# Remark on the proposed operating point

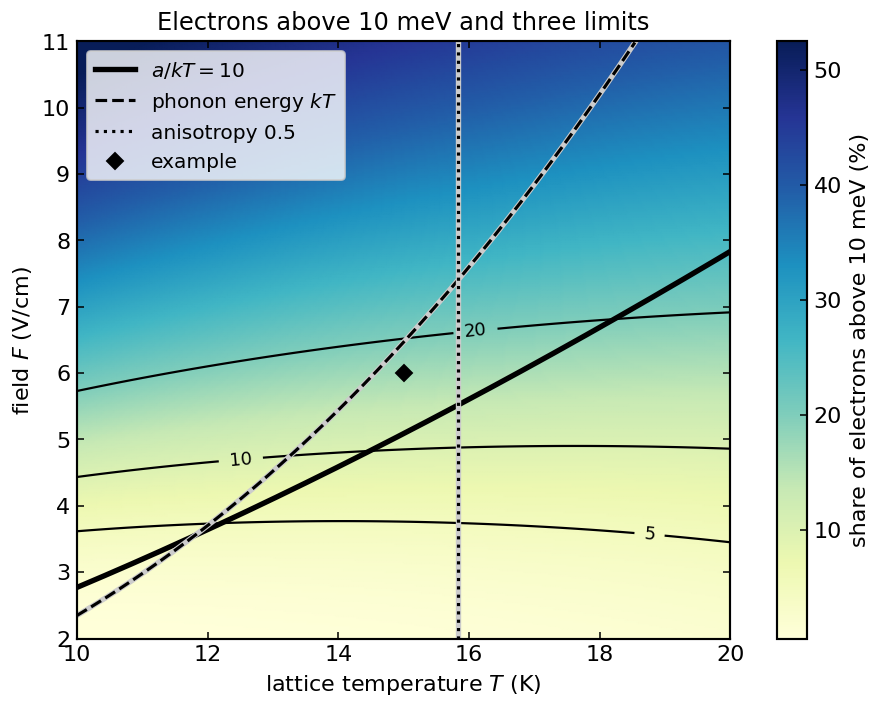

The authors want a setting at which electrons in a cold, germanium-like crystal show the Druyvesteyn distribution, $f_0\propto e^{-(\varepsilon/E_D)^2}$, where $\varepsilon$ is the electron energy and $E_D$ its scale. They choose the corner where the thick solid line meets the dotted one, and conclude that emission of 10 meV intervalley phonons is negligible there. The choice satisfies their three limits: field heating strong enough (on or above the solid line), acoustic phonon energies at $E_D$ below $kT$ (below the dashed line), and limiting anisotropy at most 0.5 (on or right of the dotted line). The conclusion about emission doesn't follow.

The colour counts electrons above 10 meV. It does not give the power they lose, and it comes from a model with acoustic phonons only.

A better candidate is already on the map. From the corner, follow the solid line down to the contour marked 10, near 14.5 K and 4.8 V/cm, and compare the shares at the two points. The price is small: the limiting anisotropy varies as $1/\sqrt{T}$, so it rises only from 0.50 to about 0.52.

Even this point cannot be called loss-free. At the diamond, where I read a share of about 17 %, a separate estimate with rough couplings and the undisturbed distribution puts the 10 meV loss at 26 % of the input power. Suppose that every electron above 10 meV emits at the same rate. The input power scales roughly as $(F/\sqrt{T})^{3/2}$, so at the new point the lost fraction is

$$
26\,\%\times\frac{10/17}{\left(\frac{4.8}{6}\sqrt{\frac{15}{14.5}}\right)^{3/2}}\approx 21\,\%.
$$

The share falls by about two fifths, the lost fraction by only about one fifth, because the weaker field also supplies less power.

To support the conclusion, the authors should provide:

1. **A map of intervalley loss divided by input power**, with the distribution recomputed with that emission included. The emission rate must depend on energy above the threshold, and the couplings need an uncertainty range.
2. **A stated tolerance**, for example a maximum lost fraction or a maximum change in the distribution's shape. Without one, no contour can serve as a limit.
3. **The same limits for the real valleys**, if germanium is meant. The map assumes an isotropic mass of $0.20\,m_e$. The dotted line's temperature is proportional to the direction-averaged mass, about $0.59\,m_e$ in germanium, which moves the line from 16 K to about 47 K, far off this map.

Until then, I would recommend 14.5 K and 4.8 V/cm as the starting point for calculations on the isotropic model, and no setting yet for a germanium sample.